A quantum dot emits from two bright exciton levels, and an experiment needs their splitting $S$ to stay at or below 15 µeV. The dot is the magenta one below, a linear model with round parameters typical of InGaAs/GaAs. The only control is a uniaxial stress, given in MPa by the small numbers along each line. Choose the stress setting and find how far it may drift.

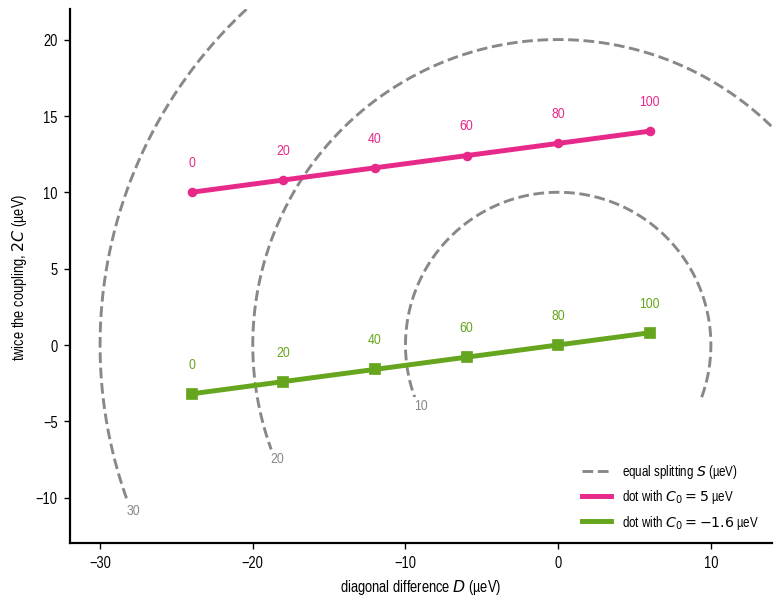

**Choice.** The two levels differ by $S=\sqrt{D^2+(2C)^2}$, where $D$ is the difference between the diagonal energies and $C$ the coupling. On these equally scaled axes, $S$ is therefore the distance from the origin. Drop a perpendicular from the origin onto the magenta line. Its length $d$ is the smallest splitting that stress can reach, and its foot lies a little to the left of the 80 MPa marker. Interpolating between markers gives a setting of about 74 MPa.

**Margin.** No ring is drawn for 15 µeV, but Pythagoras supplies its crossings with the line. From the foot, the state may slide either way by

$$\sqrt{(15\ \text{µeV})^2-d^2}.$$

With your value of $d$, this should come to a little over 7 µeV. Neighbouring markers are about 6 µeV apart along the line and 20 MPa apart in stress, so the margin is about ±24 MPa.

An allowance of only 2 µeV in splitting thus buys a wide stress window, because near the foot the distance grows quadratically. Setting 80 MPa instead, where $D=0$, would barely change $S$, but would cut the upward margin to about 18 MPa.

**Reserve.** The straight line assumes that $D$ and $C$ are linear in stress. A plausible curvature could raise the minimum by about 1 µeV, half the allowance, so measure it before relying on the full window.

If the need tightened to 10 µeV, the magenta line would offer no setting at all. You would have to select another dot, such as the green one.